\section*{Phase-shift formula for the one-electron chemisorption energy}

\subsection*{Problem}

One orbital $|a\rangle$ of an adsorbed atom, with energy $\varepsilon_a$, is coupled to the electron states of a metal surface. Electrons are independent, the temperature is zero, and the Fermi level $E_F$ is held fixed. All quantities refer to one spin direction.

\begin{enumerate}
\item[(a)] Express the change in the number of states below an energy $E$ through a phase $\phi(E)$.
\item[(b)] Derive the change in grand potential, measured from the separated system with the level $\varepsilon_a$ empty.
\item[(c)] Find the derivative of this change with respect to $\varepsilon_a$, and transform the energy into an integral along a line of complex energies.
\item[(d)] Evaluate the result for a model of one nitrogen orbital on Mo(110).
\end{enumerate}

\subsection*{Premises and conventions}

The substrate first has $M$ orthonormal eigenstates $|k\rangle$ with energies $\varepsilon_k$, orthogonal to $|a\rangle$. The Hamiltonian is
\begin{equation}
H=\varepsilon_a|a\rangle\langle a|+\sum_k\varepsilon_k|k\rangle\langle k|
+\sum_k\left(V_k|a\rangle\langle k|+V_k^*|k\rangle\langle a|\right).
\end{equation}
The parameters do not depend on the occupation of the states. The $\varepsilon_k$ lie in a bounded interval that does not depend on $M$, and $S=\sum_k|V_k|^2$ stays bounded as $M\to\infty$. In this limit the coupling-weighted density of states tends, as a distribution, to a function:
\begin{equation}
\pi\sum_k|V_k|^2\,\delta(E-\varepsilon_k)\;\longrightarrow\;\Delta(E)\ge 0 ,
\end{equation}
where $\Delta$ is H\"older continuous and vanishes outside the bounded interval. The eigenvalues of $H$ are called $E_j$, with $j=1,\dots,M+1$. The step function $\Theta(x)$ is 1 for $x>0$ and 0 for $x<0$. Arguments of complex numbers in the upper half-plane are taken between 0 and $\pi$, and $\ln$ has the corresponding imaginary part.

\subsection*{Solution to (a): counting states by a phase}

\textbf{Step 1: determinant.} Let $z=E+i\eta$ with $\eta>0$, and let $H_s$ be the substrate Hamiltonian. The matrix $z-H$ consists of the diagonal block $z-H_s$, bordered by one row and one column for $|a\rangle$. The Schur complement of the diagonal block gives
\begin{equation}
\det(z-H)=\det(z-H_s)\,D(z),\qquad
D(z)=z-\varepsilon_a-\sum_k\frac{|V_k|^2}{z-\varepsilon_k}.
\end{equation}
Written with eigenvalues, this is
\begin{equation}
D(z)=\frac{\prod_j(z-E_j)}{\prod_k(z-\varepsilon_k)} .
\end{equation}

\textbf{Step 2: branch of the phase.} The imaginary part is
\begin{equation}
\operatorname{Im}D(E+i\eta)=\eta\left(1+\sum_k\frac{|V_k|^2}{(E-\varepsilon_k)^2+\eta^2}\right)>0 .
\end{equation}
Hence $\phi_\eta(E)=\arg D(E+i\eta)$ lies between 0 and $\pi$ and is continuous in $E$. The product form gives
\begin{equation}
\phi_\eta(E)=\sum_j\arg(E-E_j+i\eta)-\sum_k\arg(E-\varepsilon_k+i\eta).
\end{equation}
The two sides could differ by a multiple of $2\pi$. Both are continuous and both tend to 0 as $E\to+\infty$, so the multiple is zero.

\textbf{Step 3: counting.} As $\eta\to0^+$, $\arg(E-E_j+i\eta)$ tends to $\pi$ for $E_j>E$ and to 0 for $E_j<E$. The phase therefore counts the levels above $E$. Let $N_c(E)$ and $N_s(E)$ be the numbers of levels below $E$ in the coupled system and in the substrate alone. Then
\begin{equation}
\frac{\phi(E)}{\pi}=\left[M+1-N_c(E)\right]-\left[M-N_s(E)\right],
\end{equation}
and therefore
\begin{equation}
\delta N(E)\equiv N_c(E)-N_s(E)=1-\frac{\phi(E)}{\pi}.
\end{equation}
The phase is $\pi$ below all levels, where $\delta N=0$. It is 0 above all levels, where $\delta N=1$, the one orbital that was added. Since $0\le\phi\le\pi$, also $0\le\delta N\le1$.

\textbf{Step 4: continuous substrate.} Take $M\to\infty$ at fixed $\eta$ and then $\eta\to0^+$. The Sokhotski--Plemelj formula gives
\begin{equation}
D(E+i0)=E-\varepsilon_a-\Lambda(E)+i\Delta(E),\qquad
\Lambda(E)=\frac1\pi\,\mathrm{P}\!\!\int\frac{\Delta(E')}{E-E'}\,dE' ,
\end{equation}
where P denotes the principal value. The phase is thus
\begin{equation}
\phi(E)=\arg\left[E-\varepsilon_a-\Lambda(E)+i\Delta(E)\right].
\end{equation}
It is assumed that $D(E+i0)$ vanishes at isolated energies at most. Where $\Delta=0$, the phase is its limit from the upper half-plane: $\pi$ for a negative and 0 for a positive real part.

\subsection*{Solution to (b): grand potential}

\textbf{Step 5: energy from the count.} At zero temperature a level $E_j$ contributes $(E_j-E_F)\Theta(E_F-E_j)$ to the grand potential. The coupling operator has norm $\sqrt S$. An energy $E_0<E_F$ can therefore be chosen below all $\varepsilon_k$ and all $E_j$, for every $M$. For each level,
\begin{equation}
(E_j-E_F)\,\Theta(E_F-E_j)=-\int_{E_0}^{E_F}\Theta(E-E_j)\,dE .
\end{equation}
Summing over the coupled levels and subtracting the same sum for the substrate gives
\begin{equation}
\Delta\Omega=-\int_{E_0}^{E_F}\delta N(E)\,dE .
\end{equation}
An empty separated level contributes nothing to the grand potential, so $\Delta\Omega$ is measured from the substrate plus an empty level.

\textbf{Step 6: the limit may be taken in the integral.} For finite $M$, the function $\delta N_\eta=1-\phi_\eta/\pi$ is $\delta N$ convolved with the Lorentzian $L_\eta(s)=\eta/[\pi(s^2+\eta^2)]$, because each step is smoothed in this way. Shifting the integration interval by $s$ changes the integral of a function with values between 0 and 1 by at most $|s|$, and by at most the length of the interval. Hence
\begin{equation}
\left|\int_{E_0}^{E_F}(\delta N_\eta-\delta N)\,dE\right|
\le\int_{-\infty}^{\infty}L_\eta(s)\,\min(|s|,E_F-E_0)\,ds .
\end{equation}
The right side tends to 0 with $\eta$ and does not contain $M$. The limit $M\to\infty$ can therefore be taken first at fixed $\eta$. Both limits pass through the integral by dominated convergence, since $0\le\delta N_\eta\le1$ on a finite interval. The integrand of the limit vanishes below $E_0$, so the lower limit may be written as $-\infty$:
\begin{equation}
\boxed{\;\Delta\Omega=-\int_{-\infty}^{E_F}\left[1-\frac{\phi(E)}{\pi}\right]dE\;}
\end{equation}
The substrate enters through the function $\Delta(E)$, which also fixes $\Lambda(E)$. Individual substrate eigenstates are not required once $\Delta(E)$ is given.

\textbf{Step 7: filled reference.} If $\varepsilon_a<E_F$, the separated level is filled in equilibrium and contributes $\varepsilon_a-E_F$. Measured from this reference, the change is
\begin{equation}
\Delta\Omega_f=\Delta\Omega-(\varepsilon_a-E_F)
=\frac1\pi\int_{-\infty}^{E_F}\left[\phi(E)-\pi\,\Theta(\varepsilon_a-E)\right]dE .
\end{equation}

\subsection*{Solution to (c): derivative and complex energies}

\textbf{Step 8: derivative with respect to the level.} Let there be no localized level below $E_F$, and let $|D|$ be bounded away from zero on the substrate spectrum. At fixed $\Delta(E)$, $\partial D/\partial\varepsilon_a=-1$, so
\begin{equation}
\frac{\partial\phi}{\partial\varepsilon_a}=-\operatorname{Im}\frac1D=\frac{\Delta}{(E-\varepsilon_a-\Lambda)^2+\Delta^2}.
\end{equation}
The block inverse of $z-H$ gives $\langle a|(z-H)^{-1}|a\rangle=1/D(z)$. The density of states on the orbital is therefore $\rho_a=-\operatorname{Im}(1/D)/\pi$, and
\begin{equation}
\frac{\partial\Delta\Omega}{\partial\varepsilon_a}=\int_{-\infty}^{E_F}\rho_a(E)\,dE=n_a .
\end{equation}
The slope is the occupation $n_a$ of the orbital, as the Hellmann--Feynman theorem requires.

\textbf{Step 9: vertical line.} Let $\varepsilon_a<E_F$ and define $f(z)=\ln D(z)-\ln(z-\varepsilon_a)$. Both logarithms are analytic in the upper half-plane, because neither argument leaves the range from 0 to $\pi$. On the real axis,
\begin{equation}
\operatorname{Im}f(E+i0)=\phi(E)-\pi\,\Theta(\varepsilon_a-E),
\end{equation}
which is the integrand of $\pi\Delta\Omega_f$. For large $|z|$ the sum in $D$ is of order $1/|z|$, so $f$ is of order $1/|z|^2$. Integrate $f$ around the region $\operatorname{Re}z<E_F$, $\operatorname{Im}z>0$. The distant arc contributes nothing, and logarithmic singularities on the boundary are integrable. Cauchy's theorem yields
\begin{equation}
\int_{-\infty}^{E_F}f(E+i0)\,dE+i\int_0^\infty f(E_F+iy)\,dy=0 .
\end{equation}
Its imaginary part gives
\begin{equation}
\Delta\Omega_f=-\frac1\pi\int_0^\infty
\ln\left|\frac{D(E_F+iy)}{E_F+iy-\varepsilon_a}\right|dy .
\end{equation}
This provides a second evaluation of the energy without the phase.

\subsection*{Solution to (d): one nitrogen orbital on Mo(110)}

\textbf{Step 10: model substrate.} The surface orbital that couples to nitrogen is modelled as the end site of a semi-infinite chain. All chain sites have energy $\varepsilon_c$, neighbouring sites are coupled by $B/2$, and the nitrogen orbital couples to the end site by $V$. Let $w=z-\varepsilon_c$. Removing the end site leaves the same chain, so the end-site Green function $g$ satisfies
\begin{equation}
g=\frac{1}{w-\tfrac14B^2g}\quad\Longrightarrow\quad
\tfrac14B^2g^2-wg+1=0 .
\end{equation}
For real $w$ with $|w|<B$, the root with negative imaginary part is
\begin{equation}
g=\frac{2}{B^2}\left(w-i\sqrt{B^2-w^2}\right).
\end{equation}
Since $D=z-\varepsilon_a-V^2g$, it follows inside the band that
\begin{equation}
\Lambda=\frac{2V^2w}{B^2},\qquad
\Delta=\frac{2V^2}{B^2}\sqrt{B^2-w^2}.
\end{equation}

\textbf{Step 11: dimensionless form.} Set $x=(E-\varepsilon_c)/B$, $x_a=(\varepsilon_a-\varepsilon_c)/B$, $x_F=(E_F-\varepsilon_c)/B$ and $v=V/B$. With
\begin{equation}
r(x)=(1-2v^2)x-x_a,\qquad d(x)=2v^2\sqrt{1-x^2},
\end{equation}
the phase in the band is
\begin{equation}
\phi(x)=\arccos\frac{r(x)}{\sqrt{r(x)^2+d(x)^2}} .
\end{equation}
Below the band, $D$ is real and increases with $E$, because each term $-|V_k|^2/(E-\varepsilon_k)$ increases there. If $D$ is negative at the lower band edge, it is negative at all lower energies, and $\phi=\pi$ there. The condition is
\begin{equation}
\varepsilon_c-\varepsilon_a+\frac{2V^2}{B}<B .
\end{equation}
The integral then begins at the band edge:
\begin{equation}
\Delta\Omega=-B\int_{-1}^{x_F}\left[1-\frac{\phi(x)}{\pi}\right]dx .
\end{equation}

\textbf{Step 12: input.} The Fermi level is placed below the vacuum level by the work function of polycrystalline Mo, 4.39 eV (compiled value, Tran 2019). Its use for the (110) face at zero temperature is an assumption of the model. The other parameters are assumed:
\begin{itemize}
\item the nitrogen level lies 6 eV below the vacuum level;
\item the band centre lies 0.5 eV above the Fermi level;
\item the half-width of the band is $B=5$ eV;
\item the coupling is $V=2$ eV.
\end{itemize}
The nitrogen level thus lies 1.61 eV below $E_F$. The dimensionless parameters are $x_a=-0.422$, $x_F=-0.100$ and $v=0.400$. The left side of the condition in Step 11 is 3.71 eV, which is smaller than $B$, so no localized level lies below the band.

\textbf{Step 13: result.} Numerical integration gives
\begin{equation}
\Delta\Omega=-2.28\ \mathrm{eV}
\end{equation}
per spin, measured from the empty separated level. Measured from the filled separated level, the change is
\begin{equation}
\Delta\Omega_f=-0.669\ \mathrm{eV}.
\end{equation}
The integral along the vertical line gives $-0.669$ eV for the same quantity. At the Fermi level $\delta N=0.767$, so the coupled system holds this number of electrons per spin more than the substrate alone. The occupation of the nitrogen orbital is $n_a=0.808$ per spin. These numbers belong to the one-orbital model with the stated parameters.

The plot below shows $\delta N(E)$ inside the band for three couplings $V$, with the nitrogen level fixed 1.61 eV below $E_F$, the band centre 0.5 eV above it and $B=5$ eV. Stronger coupling spreads the rise of $\delta N$ over a wider range of energies and lowers its value at $E_F$. The area under each curve to the left of $E_F$ is $-\Delta\Omega$.

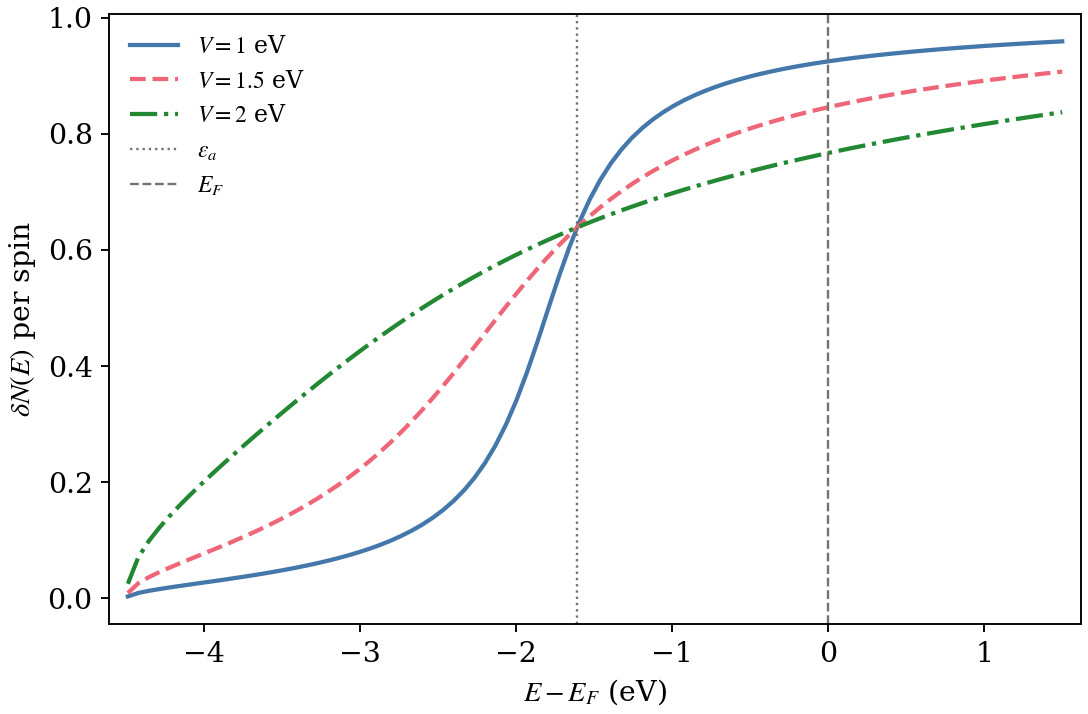

